ACOUSTIC REFLECTION FROM AN ULTRATHIN GAS GAP

An unbonded area between two silicon wafers leaves a flat air gap of thickness g. A longitudinal sound wave of frequency f meets the gap at normal incidence. The goal is the reflected amplitude,

|R| = X / √(1 + X²), with X = π f g Z / (ρc²).

Here Z is the acoustic impedance of the solid on both sides, ρ is the density of the gas and c its sound speed. The premises are a gap much thinner than the gas wavelength, and Z much larger than ρc.

1. CONVENTIONS

• x runs from the first wafer, through the gap, into the second.
• p is the excess pressure. In the solid it means the compressive normal stress of the wave.
• u is the particle velocity along +x.
• A wave travelling toward +x has p = Zu. A wave travelling toward −x has p = −Zu. In the gas, Z is replaced by z = ρc.
• R is the reflected pressure amplitude divided by the incident one, both taken at the first face of the gap. T is the transmitted pressure amplitude at the second face divided by the incident one.
• The mean power per area of a harmonic wave in the solid is |p|²/(2Z). Both wafers have the same Z, so |R|² and |T|² are the reflected and transmitted fractions of the power.
• The speed c is defined by c² = dp/dρ for the compression that the gas undergoes.

Both wafers are treated as half-spaces, so no echo from an outer face enters R.

Pause and predict. Should a thicker gap reflect more or less, as long as it stays thin?

Answer. More. A thicker gas film yields more under the same pressure, so it passes on less stress. Both routes below turn this into a formula.

2. ROUTE ONE: ADD UP THE ECHOES IN THE GAS

This route follows a harmonic wave with time factor exp(−iωt), where ω = 2πf. The gas wavenumber is k = ω/c.

Step 1. One interface.

Let a wave of unit pressure go from a medium of impedance Za into one of impedance Zb. Pressure and velocity are continuous at the interface:

1 + r = t
(1 − r)/Za = t/Zb

The solution is r = (Zb − Za)/(Zb + Za) and t = 2Zb/(Zb + Za).

Define β = (Z − z)/(Z + z). Then

• from solid to gas: reflection −β, transmission 1 − β;
• from gas to solid: reflection +β, transmission 1 + β.

Step 2. List the echoes.

One crossing of the gas multiplies the amplitude by q = exp(ikg). The first contribution to R is −β, from the first face. The next enters the gas, crosses, reflects at the second face, crosses back and leaves. Its amplitude is (1 − β) q β q (1 + β) = (1 − β²) β q².

Pause and predict. By what factor does each later echo differ from the one before it?

Answer. It makes one more round trip with two more internal reflections, so the factor is β²q².

Step 3. Sum the series.

Since Z and z are positive, β² < 1. The geometric series therefore converges:

R = −β + (1 − β²) β q² / (1 − β²q²)

Over the common denominator, the terms in β³q² cancel:

R = −β (1 − q²) / (1 − β²q²)

The transmitted wave crosses once and then gains the same series of round trips:

T = (1 − β²) q / (1 − β²q²)

Step 4. Take squared magnitudes.

With q = exp(ikg),

|1 − q²|² = 4 sin²(kg)
|1 − β²q²|² = 1 − 2β² cos(2kg) + β⁴ = (1 − β²)² + 4β² sin²(kg)

The last form uses 1 − cos(2kg) = 2 sin²(kg). Hence

|R|² = 4β² sin²(kg) / [(1 − β²)² + 4β² sin²(kg)]

Divide numerator and denominator by (1 − β²)²:

|R|² = M² / (1 + M²), with M = 2β sin(kg) / (1 − β²)

From the definition of β,

2β/(1 − β²) = (Z² − z²)/(2Zz) = ½ (Z/z − z/Z)

so that

M = ½ (Z/z − z/Z) sin(kg).

The same division gives |T|² = 1/(1 + M²). The two fractions add to 1, as they must for a gas without loss.

Pause and predict. The gap is thin, so kg is small. Does M have to be small as well?

Answer. No. The small factor sin(kg) is multiplied by the large factor Z/z, and their product can have any size.

Step 5. Use the two premises.

Pull out the leading product:

M = (Zkg/2z) · [sin(kg)/(kg)] · [1 − (z/Z)²]

For kg much below 1 the first bracket tends to 1. For z much below Z the second bracket tends to 1. What remains is

Zkg/(2z) = Z · (2πf/c) · g / (2ρc) = π f g Z / (ρc²) = X.

Therefore |R| = X/√(1 + X²), which completes the first route.

3. ROUTE TWO: A GAS SPRING BETWEEN TWO MOVING FACES

This route uses no waves in the gas and no complex numbers. It follows the gap in time.

Step 1. The gas as a spring.

Let the gap open by a small amount w(t), so its thickness is g + w. The mass of gas per area is fixed. To first order in w, the density therefore changes by −ρw/g. The excess pressure is c² times this change:

p = −κw, with κ = ρc²/g

Here the pressure is taken as uniform across the film at each instant, and the inertia of the film is dropped.

Step 2. The motion of the two faces.

Let pᵢ(t) be the incident pressure at the first face and pᵣ(t) the reflected one. The total must equal the gas pressure, so pᵣ = p − pᵢ. The velocity of the first face is

u₁ = (pᵢ − pᵣ)/Z = (2pᵢ − p)/Z.

The second wafer carries an outgoing wave alone, so its face moves with

u₂ = p/Z.

Pause and predict. Which combination of u₁ and u₂ gives the rate at which the gap opens?

Answer. The gap opens when the second face moves away faster than the first face follows:

dw/dt = u₂ − u₁ = 2(p − pᵢ)/Z

Step 3. One equation for the gas pressure.

Since dp/dt = −κ dw/dt,

τ dp/dt + p = pᵢ, with τ = Z/(2κ) = gZ/(2ρc²).

The gas pressure follows the incident pressure with a relaxation time τ. The solids set the resistance to motion through Z, and the gas sets the stiffness through κ.

Step 4. Solve for a steady tone.

For a drive that started long ago, the solution is a weighted memory of earlier incident pressure:

p(t) = ∫₀^∞ (1/τ) exp(−s/τ) pᵢ(t − s) ds

Insert pᵢ = A cos(ωt), and expand cos(ωt − ωs) into cos(ωt) cos(ωs) + sin(ωt) sin(ωs). The two integrals over s are

∫₀^∞ (1/τ) exp(−s/τ) cos(ωs) ds = 1/(1 + ω²τ²)
∫₀^∞ (1/τ) exp(−s/τ) sin(ωs) ds = ωτ/(1 + ω²τ²)

The product ωτ is 2πf · gZ/(2ρc²) = X. The gas pressure is thus

p = A [cos(ωt) + X sin(ωt)] / (1 + X²).

Pause and predict. The transmitted wave has this pressure. How do you obtain the reflected wave without solving anything further?

Answer. Subtract the incident pressure, because pᵣ = p − pᵢ:

pᵣ = A [−X² cos(ωt) + X sin(ωt)] / (1 + X²)

Step 5. Read off the amplitude.

The amplitude of a sum of a cosine and a sine is the root of the sum of their squared coefficients:

|R| = √(X⁴ + X²) / (1 + X²) = X √(1 + X²) / (1 + X²) = X / √(1 + X²)

This is the result of the first route. For X much larger than 1, pᵣ approaches −A cos(ωt): the face behaves as a free surface, and the reflected pressure has the opposite sign to the incident one.

4. WHERE HALF THE POWER RETURNS

Pause and predict. At which X are the reflected and transmitted powers equal?

Answer. |R|² = X²/(1 + X²) equals 1/2 at X = 1. Solving X = 1 for the gap gives

g½ = ρc² / (π f Z).

In terms of this length X = g/g½, and the power fractions are

|R|² = g²/(g² + g½²)
|T|² = g½²/(g² + g½²).

Three points fix the shape of the curve:

g = g½/3: reflected 1/10, transmitted 9/10
g = g½: reflected 1/2, transmitted 1/2
g = 3g½: reflected 9/10, transmitted 1/10

Writing X = g/g½ leaves the power fractions |R|² and |T|² as functions of this ratio alone, and they are plotted here against it, with no other parameter to fix. The curves cross at g = g½, where the gap changes from mostly transmitting to mostly reflecting. On the logarithmic axis they are mirror images about that point.

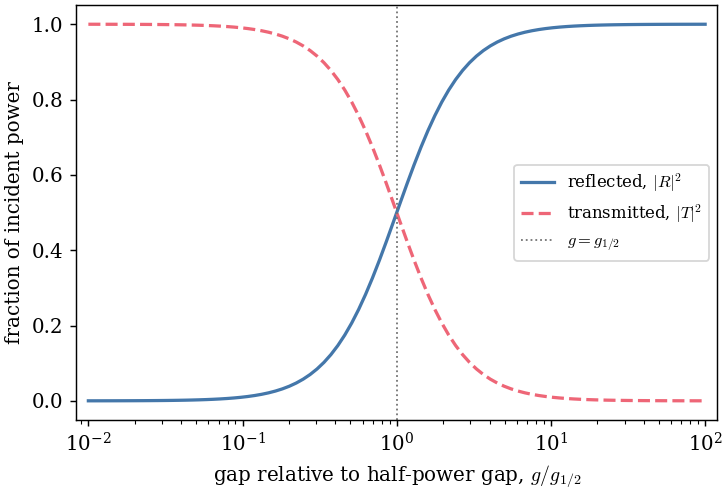

5. WHAT EACH ROUTE ASSUMES

Shared premises:

• normal incidence on flat, parallel faces;
• two equal, linear, lossless solid half-spaces;
• a gas that acts as a linear, lossless continuum;
• no solid contact across the gap;
• continuity of pressure and velocity at both faces;
• longitudinal motion along a direction in which it is a pure mode of the solid.

Route one adds a single steady frequency. It keeps the finite wavelength and the inertia of the gas up to Step 5. There the conditions kg ≪ 1 and z ≪ Z enter, each through its own bracket.

Route two adds uniform gas pressure and a massless film from the start. In return, its relaxation equation holds for any pulse shape whose variation is slow compared with the crossing time g/c. A steady tone enters in Step 4.

Pause and predict. Which term of route one represents the film's mass, which route two left out?

Answer. For small kg, M is the difference of two terms:

M ≈ ω g Z/(2ρc²) − ω ρ g/(2Z)

The first contains the stiffness ρc²/g. The second contains the mass per area ρg. Their ratio, second to first, is (ρc/Z)². Dropping the mass is thus justified by the premise Z ≫ ρc.

6. AN AIR GAP BETWEEN SILICON WAFERS AT 100 MHz

The solid.

Take wafers with a cube axis along the surface normal. Longitudinal sound then has ρₛv² = C11, where ρₛ is the density of the solid and v its sound speed. Its impedance is

Z = ρₛv = √(ρₛ C11).

The compiled value C11 = 165.64 GPa (Oses 2018) and an assumed density of 2300 kg/m³ give Z = 1.95 × 10⁷ kg/(m² s).

The gas.

Model the air as an ideal gas at 100 kPa and 300 K, with an assumed mean molecular mass of 29 amu and an assumed heat capacity ratio γ = 1.4. Let the compression be adiabatic, which is a further assumption of the model. With molecular mass m and pressure P at rest, ρ = Pm/(k_B T_g) and c² = γk_B T_g/m, where T_g is the gas temperature.

Pause and predict. The result contains ρc². Which of the gas data survive in that product?

Answer. The temperature and the molecular mass cancel:

ρc² = γP

The model gas has c = 347 m/s, and its impedance is 403 kg/(m² s). The ratio z/Z is 2.07 × 10⁻⁵.

The half-power gap.

The formula gives g½ = γP/(π f Z) = 0.0228 nm.

Pause and predict. Can a gas film of this thickness be a continuum?

Answer. No. The number density n = P/(k_B T_g) gives a mean molecular spacing n^(−1/3) of 3.46 nm, which exceeds g½. At this frequency and pressure, g½ is a scale length of the formula and not the thickness of a realizable continuous film.

A larger gap.

Set g = 100 nm. Then kg = 0.181 and X = 4380. The continuum model gives a transmitted power fraction 1/(1 + X²) = 5.21 × 10⁻⁸, a transmission loss of 72.8 dB. The remainder is reflected.

The layer formula of route one tests the thin-gap step here: M/X = 0.9945. The two agree within one percent.

The continuum premise needs its own test. For hard spheres of an assumed diameter of 0.4 nm, the mean free path in the bulk gas is 1/(√2 π d² n) = 58.3 nm, where d is the diameter. This is more than half the gap, so the premise that the mean free path is much smaller than the gap is not met. The transmitted fraction above is therefore an output of the continuum model, not a prediction for a real void.

The spring picture shows how far the stiffness would have to change to alter the conclusion. If the gas film acts as a lossless spring with an effective modulus K in place of ρc², then X = π f g Z/K. Half the power would pass at K = π f g Z = 0.613 GPa. That is 4380 times the modulus γP of the model gas.

7. CHECK YOUR UNDERSTANDING

Question 1. The gas stays at the temperature of the wafers during compression. What happens to g½?

Answer. For an isothermal ideal gas dp/dρ = P/ρ, so ρc² becomes P. The half-power gap falls by the factor γ, to 0.0163 nm. At fixed g, X rises by the same factor.

Question 2. Which signal reveals a small change in a gap with X ≫ 1, the reflected or the transmitted power?

Answer. Differentiate the logarithm of each fraction with respect to ln g:

d ln|R|² / d ln g = 2/(1 + X²)
d ln|T|² / d ln g = −2X²/(1 + X²)

The first tends to 0 and the second to −2. A gap wider by one percent lowers the transmitted power by about two percent. In the model with g = 100 nm, the first derivative is 1.04 × 10⁻⁷, so the reflected power is nearly independent of the gap. In the model, the transmitted power then carries the information on g.

Question 3. The frequency is doubled and the gap is halved. Does |R| change?

Answer. No. X contains f and g as a product, so |R| stays the same while the premises hold.